# Tunnelling pseudospins in a hydrogen-bonded crystal and the suppression of $T_c$ by pressure

## Premises and conventions

I treat a model ferroelectric of the KH₂PO₄ kind. By premise, each hydrogen bond offers its proton two equivalent positions, and I keep two states per proton, "left" and "right". A spin-1/2 operator $\mathbf S_i$, dimensionless, describes them: $S_i^z=\pm\tfrac12$ marks the position, and $S_i^x$ transfers the proton between the two. The Hamiltonian is

$$H=-\Omega\sum_i S_i^x-\tfrac12\sum_{i,j}J_{ij}S_i^zS_j^z .$$

Both $\Omega>0$ and $J_{ij}$ are energies. The eigenvalues of $-\Omega S^x$ are $\mp\Omega/2$, so $\Omega$ is the tunnelling splitting of an isolated proton.

The other premises are these.

- The $N$ pseudospins sit on a Bravais lattice with periodic boundaries, one per cell.
- $J_{ij}=J_{ji}$ is real, depends on $\mathbf R_i-\mathbf R_j$, and has $J_{ii}=0$.
- With $J_{\mathbf q}=\sum_jJ_{ij}e^{-i\mathbf q\cdot(\mathbf R_i-\mathbf R_j)}$, I take $J_0>0$ and $J_{\mathbf q}<J_0$ for $\mathbf q\neq0$.
- Equilibrium is treated in mean field (a product density matrix) and dynamics in the random-phase approximation (RPA), defined below.
- Pressure $p$ enters through $\Omega(p)$ and $J_{\mathbf q}(p)$.

## Mean-field free energy

The Gibbs–Bogoliubov inequality says that $\mathrm{Tr}\,\rho H+kT\,\mathrm{Tr}\,\rho\ln\rho$ is an upper bound to the free energy for any density matrix $\rho$. I minimise it over products $\rho=\prod_i\rho_i$ with

$$\rho_i=\tfrac12+2\,\mathbf m_i\cdot\mathbf S_i,\qquad \langle\mathbf S_i\rangle=\mathbf m_i .$$

The eigenvalues of $\rho_i$ are $\tfrac12\pm r_i$ with $r_i=|\mathbf m_i|\le\tfrac12$. Its entropy in units of $k$ is therefore

$$s(r)=-(\tfrac12+r)\ln(\tfrac12+r)-(\tfrac12-r)\ln(\tfrac12-r),\qquad s'(r)=-2\,\mathrm{artanh}(2r).$$

Since $J_{ii}=0$, the interaction energy is $-\tfrac12\sum J_{ij}m_i^zm_j^z$. The eigenvalues of the matrix $J_{ij}$ are the $J_{\mathbf q}$, the largest being $J_0$, so this energy is at least $-\tfrac12J_0\sum_i(m_i^z)^2$, with equality for uniform $m^z$. The bound is then at least $\sum_if(\mathbf m_i)$, where

$$f(\mathbf m)=-\Omega m_x-\tfrac12J_0m_z^2-kT\,s(r).$$

A uniform $\mathbf m$ that minimises $f$ attains this lower limit, so I need to minimise just one function of one vector.

## Stationary states

Take $T>0$. As $r\to\tfrac12$, $-kT\,s'(r)\to+\infty$, so the minimum lies inside the ball $r<\tfrac12$ and is stationary. Define $E=2kT\,\mathrm{artanh}(2r)$, which means

$$r=\tfrac12\tanh\frac{E}{2kT}.$$

Because $\partial r/\partial m_a=m_a/r$, the three conditions $\partial f/\partial m_a=0$ read

$$\Omega=\frac{E}{r}m_x,\qquad 0=\frac{E}{r}m_y,\qquad J_0m_z=\frac{E}{r}m_z .$$

Hence $m_y=0$. Squaring and adding gives $E^2=\Omega^2+J_0^2m_z^2$, so $E$ is the magnitude of the molecular field $(\Omega,0,J_0m_z)$. Two kinds of solution follow.

**Disordered:** $m_z=0$, $E=\Omega$, and $m_x=\tfrac12\tanh(\Omega/2kT)$.

**Ordered:** $m_z\ne0$, so $E=J_0r$, or

$$E\coth\frac{E}{2kT}=\frac{J_0}{2},\qquad E>\Omega .$$

The function $y\coth y$ has derivative $(\sinh y\cosh y-y)/\sinh^2y$. This is positive for $y>0$ because $\sinh2y>2y$. The left side thus rises with $E$, without bound, and a solution with $E>\Omega$ exists if and only if $\Omega\coth(\Omega/2kT)<J_0/2$, that is,

$$\tanh\frac{\Omega}{2kT}>\frac{2\Omega}{J_0}.$$

I still have to show that the ordered solution wins when it exists. At the disordered point,

$$\frac{\partial^2f}{\partial m_z^2}=\frac{E}{r}-J_0=2\Omega\coth\frac{\Omega}{2kT}-J_0 .$$

This is negative under precisely the condition just found. The disordered point is then no minimum, and the minimum must be one of the two ordered solutions $\pm m_z$. If the condition fails, the disordered solution is the sole stationary point and hence the minimum.

## Transition temperature and the limit on tunnelling

The left side of the ordering condition falls from 1 to 0 as $T$ rises from 0 to infinity. For $2\Omega<J_0$ it crosses $2\Omega/J_0$ once, at $T_c$:

$$\boxed{\tanh\frac{\Omega}{2kT_c}=\frac{2\Omega}{J_0}}\qquad\Longrightarrow\qquad kT_c=\frac{\Omega}{2\,\mathrm{artanh}\,x},\quad x=\frac{2\Omega}{J_0}.$$

As $T\to T_c$ from below, the ordered root has $E\to\Omega$, so $m_z\to0$ continuously.

For $\Omega\ge J_0/2$ there is no order at any $T>0$, because $\tanh<1$. At $T=0$ I minimise the energy with $r=\tfrac12$ and $m_x=\tfrac12c$, which is

$$-\tfrac12\Omega c-\tfrac18J_0(1-c^2).$$

This convex function of $c$ has its minimum at $c=2\Omega/J_0$ if that is below 1, and otherwise at the end point $c=1$, where $m_z=0$. So $\Omega\ge J_0/2$ excludes order at zero temperature too.

## The soft mode above $T_c$

With $[S^x,S^y]=iS^z$ and cyclic permutations, the Heisenberg equation $i\hbar\dot A=[A,H]$ gives

$$\hbar\dot S_i^x=S_i^y\sum_jJ_{ij}S_j^z,\qquad
\hbar\dot S_i^y=\Omega S_i^z-S_i^x\sum_jJ_{ij}S_j^z,\qquad
\hbar\dot S_i^z=-\Omega S_i^y .$$

The factor $\tfrac12$ in $H$ has gone because each pair occurs twice in the double sum.

By RPA I mean two steps: replace the mean of a product on different sites by the product of the means, then linearise about equilibrium. In the disordered phase the equilibrium values are $\langle S^y\rangle=\langle S^z\rangle=0$ and $\langle S^x\rangle=\tfrac12\tanh(\Omega/2kT)$. The right side of the $x$ equation is then of second order and drops out. With $\delta\langle S_i^y\rangle=Ye^{i(\mathbf q\cdot\mathbf R_i-\omega t)}$ and $\delta\langle S_i^z\rangle=Ze^{i(\mathbf q\cdot\mathbf R_i-\omega t)}$, the other two become

$$-i\hbar\omega Y=\bigl(\Omega-\langle S^x\rangle J_{\mathbf q}\bigr)Z,\qquad -i\hbar\omega Z=-\Omega Y .$$

Multiplying the second by $-i\hbar\omega$ and inserting the first gives

$$\boxed{(\hbar\omega_{\mathbf q})^2=\Omega\left[\Omega-\frac{J_{\mathbf q}}2\tanh\frac{\Omega}{2kT}\right]}$$

Since $J_{\mathbf q}$ is largest at $\mathbf q=0$, the uniform mode is the lowest. Its bracket vanishes when $\tanh(\Omega/2kT)=2\Omega/J_0$, so the frequency reaches zero at the mean-field $T_c$. Expanding to first order in $T-T_c$, with $1-\tanh^2(\Omega/2kT_c)=1-x^2$, I get

$$(\hbar\omega_0)^2\simeq\frac{\Omega^2J_0(1-x^2)}{4kT_c}\,\frac{T-T_c}{T_c}.$$

If $\Omega>J_0/2$, the uniform mode stays at finite frequency on cooling, and $(\hbar\omega_0)^2\to\Omega(\Omega-J_0/2)$ as $T\to0$.

## How pressure acts on $T_c$

Let $a=d\ln\Omega/dp$ and $b=-d\ln J_0/dp$. I assume $a>0$ and $b>0$: pressure raises the tunnelling splitting and weakens the coupling. From $\ln(kT_c)=\ln\Omega-\ln(2\,\mathrm{artanh}\,x)$ and $dx/dp=(a+b)x$,

$$\frac{d\ln T_c}{dp}=a-g(a+b)=-(g-1)a-gb,\qquad g(x)=\frac{x}{(1-x^2)\,\mathrm{artanh}\,x}.$$

For $0<x<1$,

$$\mathrm{artanh}\,x=\int_0^x\frac{dt}{1-t^2}<\frac{x}{1-x^2},$$

so $g>1$. Both terms therefore lower $T_c$.

Now take $a$ and $b$ constant, so that $\Omega=\Omega(0)e^{ap}$ and $J_0=J_0(0)e^{-bp}$. Then $x(p)=x(0)e^{(a+b)p}$, and order disappears where $x=1$:

$$p_c=\frac{1}{a+b}\ln\frac{J_0(0)}{2\Omega(0)} .$$

Write $u=(a+b)(p_c-p)$, so $x=e^{-u}$. Using $\mathrm{artanh}\,x=\tfrac12\ln\frac{1+x}{1-x}$ and $\frac{1+e^{-u}}{1-e^{-u}}=\coth\frac u2$, I find for $p<p_c$

$$\boxed{kT_c(p)=\frac{\Omega(0)e^{ap}}{\ln\coth\left[\tfrac12(a+b)(p_c-p)\right]}}$$

The logarithm diverges as $p\to p_c$, so $T_c\to0$. For the slope there, put $y=\mathrm{artanh}\,x\to\infty$. Then $kT_c=\Omega/2y$ and $g=\sinh y\cosh y/y$, so $kT_c\,g=\Omega\sinh y\cosh y/(2y^2)\to\infty$. Hence $dT_c/dp\to-\infty$: the transition line meets the pressure axis vertically.

## Numerical illustration: a model crystal of the KH₂PO₄ kind

All four material parameters are assumed, so the results belong to the model: $\Omega(0)=$ 15 meV, $J_0(0)=$ 50 meV, $a=$ 0.2 GPa⁻¹ and $b=$ 0.1 GPa⁻¹.

At zero pressure $x=$ 0.600 and $g=$ 1.35. The initial slope is $dT_c/dp=$ −25.8 K/GPa, of which −8.85 K/GPa comes from the rise of $\Omega$ and −17.0 K/GPa from the fall of $J_0$. I compare zero pressure with 1 GPa and evaluate the uniform soft mode at 150 K, which is above $T_c$ at both pressures.

| Quantity | $p=0$ | $p=$ 1 GPa |
|---|---|---|
| $\Omega$ (meV) | 15 | 18.3 |
| $J_0$ (meV) | 50 | 45.2 |
| $x=2\Omega/J_0$ | 0.600 | 0.810 |
| $T_c$ (K) | 126 | 94.3 |
| $\hbar\omega_0$ at 150 K (meV) | 5.38 | 9.11 |

The initial tangent would give 99.7 K at 1 GPa; the calculated $T_c$ lies below it. The soft mode at fixed temperature hardens between the two pressures, as the transition moves further below 150 K. Order vanishes at $p_c=$ 1.70 GPa, where $\Omega=J_0/2=$ 21.1 meV.

How much pressure does it take to destroy the order at a given temperature? The plot shows the transition line $T=T_c(p)$ with pressure on the vertical axis, for $\Omega(0)=$ 15 meV, $J_0(0)=$ 50 meV, $a=$ 0.2 GPa⁻¹ and $b=$ 0.1 GPa⁻¹; the ordered phase lies below the line. Towards low temperature the line flattens onto $p_c$, so just below $p_c$ a small increase in pressure lowers $T_c$ strongly.

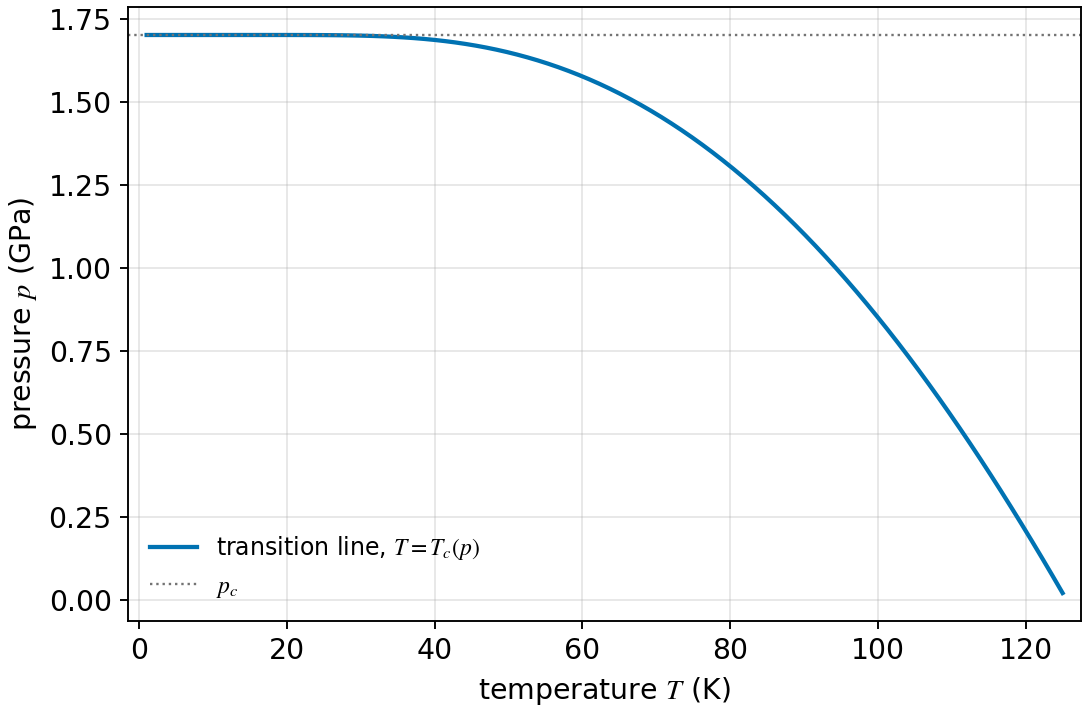

